# Förster transfer from a small to a large CdSe dot in a close-packed film

## Problem

A thick film at $T$ = 300 K consists of spherical CdSe dots of radius $a_A$ = 2.3 nm on a face-centred cubic lattice, with 0.8 nm between neighbouring surfaces. Nearest centres are therefore $R_1$ = 5.40 nm apart. Deep in the film, one site holds a smaller dot of radius $a_D$ = 2.0 nm. This dot, the donor D, is excited. The large dots, the acceptors A, are in their ground states.

Two compiled values for bulk CdSe are used: the band gap $E_g$ = 1.732 eV (Abedi 2022) and the high-frequency dielectric constant $\varepsilon_s$ = 6.1 (Rakita 2019). The remaining data define a model, and all results are those of this model.

- **Levels.** The relaxed excited level of a dot of radius $a$ lies at $E(a)=E_g+\hbar^2\pi^2/(2m^*a^2)$, with an assumed mass $m^*$ = 0.2 $m_e$. It has three degenerate sublevels, whose transition dipoles are equal in size and mutually perpendicular. Mixing keeps the three equally populated.
- **Dielectric.** Each dot is a sphere of isotropic background permittivity $\varepsilon_s$. Everything around the pair under consideration, other dots included, is a uniform, transparent, nondispersive, nonmagnetic medium of assumed index $n$ = 1.9.
- **Vibrations.** Each dot has its own harmonic coordinate, treated classically and kept in thermal equilibrium by damping. The assumed reorganisation energy is $E_r$ = 25 meV for both sizes.
- **Strengths.** In this medium, and without transfer, the donor has an assumed lifetime $\tau_D$ = 20 ns and an assumed quantum yield $\Phi$ = 0.8. The acceptor has an assumed absorption cross-section $\sigma_0$ = 0.1 nm² at the centre of its line.

**(a)** Derive the transfer rate and the critical radius $R_0$ in terms of the donor's emission spectrum and the acceptor's cross-section.

**(b)** Find the orientation factor.

**(c)** Evaluate $R_0$ and the rate to one nearest neighbour.

**(d)** Find the donor's lifetime and transfer efficiency in the film, and the rate of the reverse step.

**(e)** Find how the pair rate changes if the same dots, at the same distance, are placed in a medium of assumed index $n'$ = 1.5.

## Solution, as comments in the margin

Units are SI, $\omega$ is an angular frequency, and spectral densities are per unit $\omega$ unless stated otherwise. The unit vector $\mathbf e$ points from donor to acceptor, and $R$ is the distance between their centres. We take the coupling to be static, which is the limit $n\omega R/c\ll1$, and treat it to lowest order in the golden rule, with thermalisation faster than transfer.

### 1. At "point dipole": the dots are almost touching

The radii are comparable with $R_1$, so the dipole form of the coupling needs an argument other than distance. We take the transition polarisation of a sublevel to be $\mu\,\mathbf u\,\rho(r)$. Here $\mu$ is the transition dipole, $\mathbf u$ is a real unit vector, and $\rho$ is a spherically symmetric weight of unit integral that vanishes at and beyond the dot's surface.

The associated charge density is $-\mu\,\mathbf u\cdot\nabla\rho$. By the shell theorem, $\rho$ produces the potential of a point charge outside its support, so its derivative produces that of a point dipole. At the surface, the potentials on the two sides are therefore

$$\varphi_{\rm in}=\frac{\mu\cos\theta}{4\pi\varepsilon_0}\left(\frac{1}{\varepsilon_s r^2}+Br\right),\qquad \varphi_{\rm out}=\frac{L\mu\cos\theta}{4\pi\varepsilon_0n^2r^2},$$

where $\theta$ is measured from $\mathbf u$ and the term in $B$ is the reaction field. Continuity of the potential gives $Ba^3=L/n^2-1/\varepsilon_s$. Continuity of the normal displacement gives $\varepsilon_sBa^3-2=-2L$. Together they yield

$$L=\frac{3n^2}{\varepsilon_s+2n^2}.\tag{1}$$

Seen from outside, the donor is a point dipole of strength $d_D=L\mu_D$. With the present data $L$ = 0.813.

Now expand the donor's potential in solid harmonics about the acceptor's centre. The acceptor sphere multiplies each order by its own factor, and the same two boundary conditions give the factor $L$ for the uniform field. Each Cartesian component of the field inside is a harmonic function. By the mean-value theorem its average with the weight $\rho$ equals its value at the centre, where the higher orders vanish. The acceptor thus responds as a point dipole $d_A=L\mu_A$.

We let each sphere be polarised once and omit repeated reflections between the two. The donor's field at the acceptor is $d_D[3(\mathbf u_D\cdot\mathbf e)\mathbf e-\mathbf u_D]/(4\pi\varepsilon_0n^2R^3)$, and the energy $-d_A\mathbf u_A\cdot\mathbf E$ becomes

$$V=\kappa V_0,\qquad V_0=\frac{d_Dd_A}{4\pi\varepsilon_0n^2R^3},\qquad \kappa=\cos\theta_{DA}-3\cos\theta_D\cos\theta_A.\tag{2}$$

The angle $\theta_{DA}$ lies between the two dipoles, and $\theta_D$ and $\theta_A$ lie between each dipole and $\mathbf e$.

### 2. At "golden rule": how one delta function becomes an overlap

Let the donor start in the vibrational state $\alpha$ of its excited level, with thermal probability $p_\alpha$. It ends in the state $\alpha'$ of its ground level and releases the energy $\hbar\omega_{\alpha\alpha'}$. The acceptor goes from $\beta$ to $\beta'$ and takes up $\hbar\omega_{\beta\beta'}$. We take the electronic dipoles to be independent of the vibrational coordinates (the Condon approximation). For one pair of sublevels the rate is then

$$\frac{2\pi V^2}{\hbar^2}\sum_{\alpha\alpha'\beta\beta'}p_\alpha p_\beta\,|\langle\alpha'|\alpha\rangle|^2\,|\langle\beta'|\beta\rangle|^2\,\delta(\omega_{\alpha\alpha'}-\omega_{\beta\beta'}).$$

The second power of $\hbar$ comes from writing the delta function in frequency. The probabilities factorise because the two dots vibrate independently. The delta function factorises under an integral:

$$\delta(\omega_{\alpha\alpha'}-\omega_{\beta\beta'})=\int\delta(\omega-\omega_{\alpha\alpha'})\,\delta(\omega-\omega_{\beta\beta'})\,d\omega.$$

Define the line shape $g_D(\omega)=\sum_{\alpha\alpha'}p_\alpha|\langle\alpha'|\alpha\rangle|^2\delta(\omega-\omega_{\alpha\alpha'})$, and $g_A$ in the same way. Each has unit area, by completeness of the final vibrational states.

Initial sublevels are averaged and final sublevels are summed. If the acceptor has $N$ sublevels and $\overline{\kappa^2}$ is the mean of $\kappa^2$ over all pairs of sublevels, then

$$k=\frac{2\pi}{\hbar^2}\,N\,\overline{\kappa^2}\,V_0^2\int g_D(\omega)\,g_A(\omega)\,d\omega.\tag{3}$$

The integration variable is the energy handed over, divided by $\hbar$.

### 3. At "spectra": line shapes and spectra differ by powers of frequency

The dots are taken to be small against the wavelength, so a light wave acts on them as a uniform field. It couples to the same dipoles $d=L\mu$ that appear in (2).

*Emission.* In a quantisation volume $\mathcal V$, a mode of the medium has the squared vacuum field $\hbar\omega/(2\varepsilon_0n^2\mathcal V)$. There are $\mathcal Vn^3\omega^2/(\pi^2c^3)$ modes per unit $\omega$, both polarisations counted. The squared projection of the dipole on the polarisation averages to $d_D^2/3$. The golden rule multiplies these three factors by $2\pi g_D/\hbar^2$ and gives the number of photons emitted per unit time and unit $\omega$:

$$\frac{\Phi}{\tau_D}f_D(\omega)=\frac{n\,\omega^3d_D^2}{3\pi\varepsilon_0\hbar c^3}\,g_D(\omega),\qquad\int f_D\,d\omega=1.\tag{4}$$

The left side expresses that the total radiative rate is $\Phi/\tau_D$. The normalised spectrum $f_D$ counts photons, so a spectrum of emitted power must be divided by $\hbar\omega$ before it is normalised.

*Absorption.* A field $E_0\cos\omega t$ drives each sublevel with the matrix element $d_AE_0/2$ times a direction cosine, whose square averages to $1/3$. The absorption rate is $\pi Nd_A^2E_0^2g_A/(6\hbar^2)$. Division by the photon flux $n\varepsilon_0cE_0^2/(2\hbar\omega)$ gives the orientation-averaged cross-section

$$\sigma_A(\omega)=\frac{\pi N\omega\,d_A^2}{3\varepsilon_0\hbar nc}\,g_A(\omega).\tag{5}$$

### 4. At "it follows that": what cancels, and the answer to (a)

Solve (4) and (5) for the combinations that occur in (3):

$$d_D^2g_D=\frac{3\pi\varepsilon_0\hbar c^3}{n\omega^3}\,\frac{\Phi}{\tau_D}f_D,\qquad Nd_A^2g_A=\frac{3\varepsilon_0\hbar nc}{\pi\omega}\,\sigma_A.$$

Their product is $9\varepsilon_0^2\hbar^2c^4(\Phi/\tau_D)f_D\sigma_A/\omega^4$. The remaining factor in (3) is $\overline{\kappa^2}/(8\pi\varepsilon_0^2\hbar^2n^4R^6)$. Hence

$$k=\frac1{\tau_D}\left(\frac{R_0}{R}\right)^6,\qquad R_0^6=\frac{9\,\overline{\kappa^2}\,\Phi\,c^4}{8\pi n^4}\,J,\qquad J=\int\frac{f_D(\omega)\,\sigma_A(\omega)}{\omega^4}\,d\omega.\tag{6}$$

Three of the four inverse powers of $\omega$ come from emission and one from absorption. The explicit factors $n$ in (4) and $1/n$ in (5) cancel, which leaves the $n^{-4}$ of the squared coupling. The factors $L$ and $N$ are contained in the spectra, provided that $\Phi$, $\tau_D$, $f_D$ and $\sigma_A$ refer to the medium in which the transfer occurs.

Since $f_D\,d\omega$ is a pure number, $J$ has the unit m² s⁴ and $c^4J$ has the unit m⁶. For a spectrum per unit vacuum wavelength $\lambda=2\pi c/\omega$, put $F_D|d\lambda|=f_D|d\omega|$. Then $c^4/\omega^4=\lambda^4/(2\pi)^4$ turns (6) into

$$R_0^6=\frac{9\,\overline{\kappa^2}\,\Phi}{128\pi^5n^4}\int F_D\,\sigma_A\,\lambda^4\,d\lambda.$$

Transfer competes with the donor's own decay, so its efficiency for one pair is

$$\eta=\frac{k}{k+1/\tau_D}=\frac{1}{1+(R/R_0)^6}.\tag{7}$$

The critical radius is the distance at which $\eta=1/2$. An added nonradiative channel lowers $\Phi$ and $\tau_D$ in the same proportion. It therefore shrinks $R_0$ as $\Phi^{1/6}$ and leaves $k$ unchanged.

### 5. At "two thirds": the dots do not rotate, part (b)

Write $\kappa=\mathbf u_D\cdot\mathsf M\,\mathbf u_A$ with $\mathsf M=\mathsf 1-3\,\mathbf e\mathbf e^{\mathsf T}$. The eigenvalues of $\mathsf M$ are $1$, $1$ and $-2$. The three dipoles of each dot form an orthonormal basis, so the sum of $\kappa^2$ over the nine pairs is $\operatorname{tr}\mathsf M^2=6$, however the two dots are turned. Thus

$$N=3,\qquad\overline{\kappa^2}=\frac69=\frac23.$$

Single dipoles that rotate independently, isotropically and faster than the donor decays give the same value. The vector $\mathsf M\mathbf u_D$ has length $\sqrt{1+3\xi^2}$, with $\xi=|\cos\theta_D|$. If $v$ is the modulus of the cosine between this vector and $\mathbf u_A$, then $\kappa^2=(1+3\xi^2)v^2$. Both $\xi$ and $v$ are uniform between 0 and 1, so this dynamic average is $2\times\tfrac13=\tfrac23$. In the film, mixing among the sublevels performs the average.

For single dipoles frozen in random directions, each pair has its own rate, and the quantity to average is the efficiency. At the distance $R_0$ calculated with $2/3$, a pair has $k\tau_D=b^2v^2$, where $b^2=\tfrac32(1+3\xi^2)$. Integrating $b^2v^2/(1+b^2v^2)$ over $v$ gives

$$\langle\eta\rangle=\int_0^1\left(1-\frac{\arctan b}{b}\right)d\xi.$$

This equals 0.379, which is below $1/2$. Using $2/3$ in (7) thus rests on the premise that the averaging takes place within one donor's lifetime.

### 6. At "overlap integral": a closed form

Let a dot have the potential $KQ^2/2$ in its ground level and $E+K(Q-Q_0)^2/2$ in its excited level, with $E_r=KQ_0^2/2$. In the classical limit the line shape is the thermal distribution of the vertical gap, $E+E_r-KQ_0Q$.

The coordinate $Q$ is Gaussian with variance $k_BT/K$. Its mean is $0$ before absorption and $Q_0$ before emission. Both line shapes are therefore Gaussians of one standard deviation $s$, centred at $\omega_D$ and $\omega_A$:

$$\hbar\omega_D=E(a_D)-E_r,\qquad\hbar\omega_A=E(a_A)+E_r,\qquad\hbar^2s^2=2E_rk_BT.$$

Both centres lie more than 50 standard deviations above zero, and we extend the Gaussian integrals over the whole real axis. Equations (4) and (5) give

$$f_D=\frac{\omega^3g_D}{m_3},\qquad m_3=\int\omega^3g_D\,d\omega=\omega_D^3+3\omega_Ds^2,\qquad\sigma_A=\sigma_0\,\frac{\omega}{\omega_A}\,\sqrt{2\pi}\,s\,g_A.$$

The powers of $\omega$ in $f_D\sigma_A$ cancel the $\omega^{-4}$ in $J$. With the detuning $\Delta=\omega_D-\omega_A$, completing the square gives

$$\int g_Dg_A\,d\omega=\frac{e^{-\Delta^2/4s^2}}{2\sqrt\pi\,s},\qquad J=\frac{\sigma_0\,e^{-\Delta^2/4s^2}}{\sqrt2\,\omega_A\,m_3}.\tag{8}$$

### 7. At "inserting the data": part (c)

| Quantity | Value |
|---|---|
| Donor level $E(a_D)$ | 2.202 eV |
| Acceptor level $E(a_A)$ | 2.087 eV |
| Line width $\hbar s$ | 36.0 meV |
| Detuning $\hbar\Delta$ | 64.6 meV |
| Emission centre $\omega_D$ | 3.31 × 10¹⁵ s⁻¹ |
| Absorption centre $\omega_A$ | 3.21 × 10¹⁵ s⁻¹ |
| Third moment $m_3$ | 3.62 × 10⁴⁶ s⁻³ |
| Factor $e^{-\Delta^2/4s^2}$ | 0.446 |

With $\sigma_0$ = 1.00 × 10⁻¹⁹ m², equation (8) gives $J$ = 2.71 × 10⁻⁸² m² s⁴, so that $c^4J$ = 2.19 × 10⁶ nm⁶. The dimensionless prefactor $9\overline{\kappa^2}\Phi/(8\pi n^4)$ is 0.0147. Their product is $R_0^6$ = 3.21 × 10⁴ nm⁶, and

**$R_0$ = 5.64 nm.**

The nearest neighbours lie inside this radius, with $(R_0/R_1)^6$ = 1.30. Dividing by $\tau_D$ = 20 ns gives the rate to one of them:

**$k_1$ = 6.48 × 10⁷ s⁻¹, or $1/k_1$ = 15.4 ns.**

By (7), this single acceptor would take the excitation with probability 0.564.

### 8. At "weak and static": two premises in numbers

The integral of (4) over frequency gives $d_D$ = 3.52 debye. Equation (5) at the line centre, with $N=3$, gives $d_A$ = 8.06 debye. At the distance $R_1$, equation (2) then gives $V_0$ = 0.0311 meV, less than a hundredth of the line width $\hbar s$. Inserting this coupling directly into (3), with $N\overline{\kappa^2}=2$, returns 6.48 × 10⁷ s⁻¹, equal to $k_1$.

For the static premise, use the full field of an oscillating point dipole, with $x=n\omega R/c$. It replaces the two transverse eigenvalues of $\mathsf M$ by $(1-ix-x^2)e^{ix}$ and the longitudinal one by $-2(1-ix)e^{ix}$. The sum of their squared moduli is

$$2(1-x^2+x^4)+4(1+x^2)=6\left(1+\frac{x^2}{3}+\frac{x^4}{3}\right).$$

The product $g_Dg_A$ peaks at $(\omega_D+\omega_A)/2$. At this frequency and at $R_1$, $x$ = 0.112, and retardation raises the squared coupling by 0.42 %. We keep the static coupling in what follows.

### 9. At "one acceptor": the film has many, part (d)

Excitations on different acceptors are distinct final states, so their golden-rule rates add:

$$k_{\rm tot}=k_1S,\qquad S=\sum_j\left(\frac{R_1}{R_j}\right)^6.$$

The lattice sites lie at $R_1/\sqrt2$ times the integer triples whose sum is even. The first eight shells have $R_j^2/R_1^2=1,2,\dots,8$ and contain 12, 6, 24, 12, 24, 8, 48 and 6 sites. They contribute 14.21 to $S$.

We replace the more distant sites by a continuum of the lattice's density, $\sqrt2/R_1^3$. It begins at the radius $R_c$ of a sphere that holds the $N_c$ = 141 sites already counted, the donor's included, so that $N_c=(4\pi\sqrt2/3)(R_c/R_1)^3$. Its contribution is

$$\int_{R_c}^\infty\frac{\sqrt2}{R_1^3}\left(\frac{R_1}{R}\right)^6 4\pi R^2\,dR=\frac{4\pi\sqrt2}{3}\left(\frac{R_1}{R_c}\right)^3=\frac{32\pi^2}{9N_c},$$

which is 0.249. Thus $S$ = 14.5, of which the twelve nearest neighbours supply 83 %. The total rate is $k_{\rm tot}$ = 9.36 × 10⁸ s⁻¹.

Counting the excitation as gone once it has left the donor, the lifetime and efficiency in the film are

$$\tau_{\rm film}=\frac{\tau_D}{1+S(R_0/R_1)^6},\qquad\eta_{\rm film}=1-\frac{\tau_{\rm film}}{\tau_D}.$$

**The results are $\tau_{\rm film}$ = 1.01 ns and $\eta_{\rm film}$ = 0.949.**

### 10. At "from small to large": what sets the direction

The coupling (2) is symmetric in the two dots, and both have three sublevels. Any difference between forward and reverse rates must therefore come from the overlap in (3).

Let $\delta E=E(a_D)-E(a_A)$, here 115 meV. The forward step has $\hbar\Delta=\delta E-2E_r$. In the reverse step the large dot emits at $E(a_A)-E_r$ and the small dot absorbs at $E(a_D)+E_r$, a mismatch of $\delta E+2E_r$. Since $4\hbar^2s^2=8E_rk_BT$, equation (8) gives

$$\frac{k_{\rm back}}{k_1}=\exp\left[-\frac{(\delta E+2E_r)^2-(\delta E-2E_r)^2}{8E_rk_BT}\right]=e^{-\delta E/k_BT}.$$

The reorganisation energy drops out, and the two rates obey detailed balance. The ratio is 0.0119, so an excited nearest neighbour returns the excitation at the rate **$k_{\rm back}$ = 7.69 × 10⁵ s⁻¹**. Confinement puts the small dot's level higher, and the Boltzmann factor then favours transfer to the large dot.

### 11. At the fourth power of the index: part (e)

When the medium changes, we hold the internal dipoles $\mu_D$ and $\mu_A$ and the line shapes fixed. By (4) the radiative rate varies as $nL^2$, and by (5) the cross-section varies as $L^2/n$. Together with the explicit $n^{-4}$ in (6) and the factor (1), this gives

$$k\propto\frac{L^4}{n^4}=\frac{81\,n^4}{(\varepsilon_s+2n^2)^4},\qquad\frac{k(n')}{k(n)}=\left(\frac{n'}{n}\right)^4\left(\frac{\varepsilon_s+2n^2}{\varepsilon_s+2n'^2}\right)^4.$$

**For $n'$ = 1.5 the ratio is 0.969.** Changing the explicit $n^{-4}$ while keeping the old radiative rate and cross-section would give 2.57 instead.

The lower index screens the coupling less, but it also reduces $L$ from 0.813 to 0.637. The logarithmic derivative of $k$ with respect to $n^2$ is $2/n^2-8/(\varepsilon_s+2n^2)$, which changes from positive to negative at $n^2=\varepsilon_s/2$. The pair rate of the model therefore has its maximum at $n$ = 1.75, between the two indices compared.

The step of part (e), changing the medium at fixed internal dipoles, line shapes and distance, is plotted as $k(n')/k(n)$ against $n'$, with $n$ = 1.9 and $\varepsilon_s$ = 6.1. The explicit fourth power alone, with the old radiative rate and cross-section, would make the rate fall steadily as the index rises. In the full result the factor $L^4$ outweighs the screening below $n'$ = 1.75 and yields to it above, so the rate passes through a broad maximum and is nearly the same at $n'$ = 1.5 as in the film.

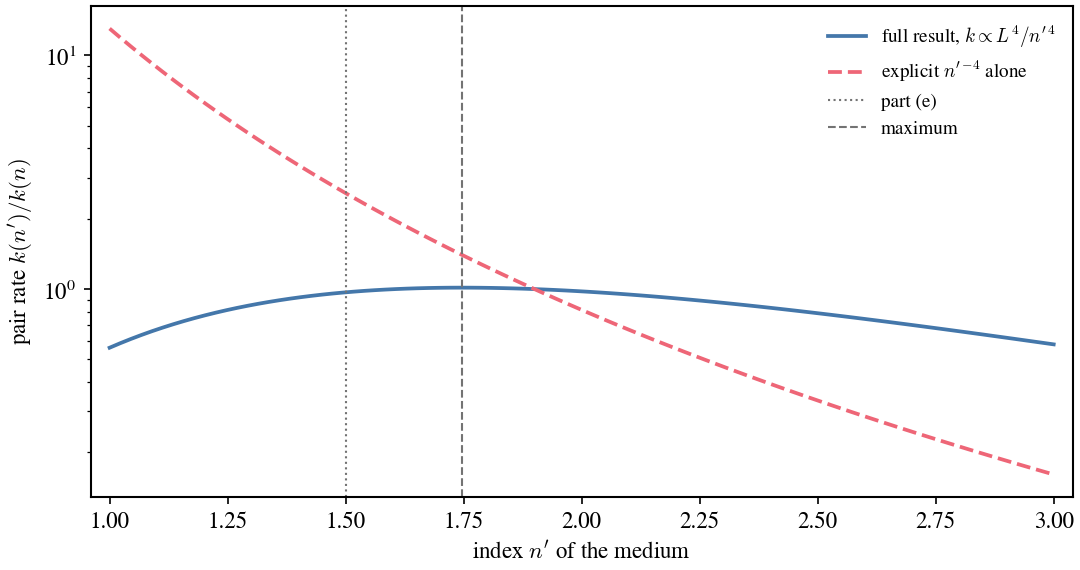

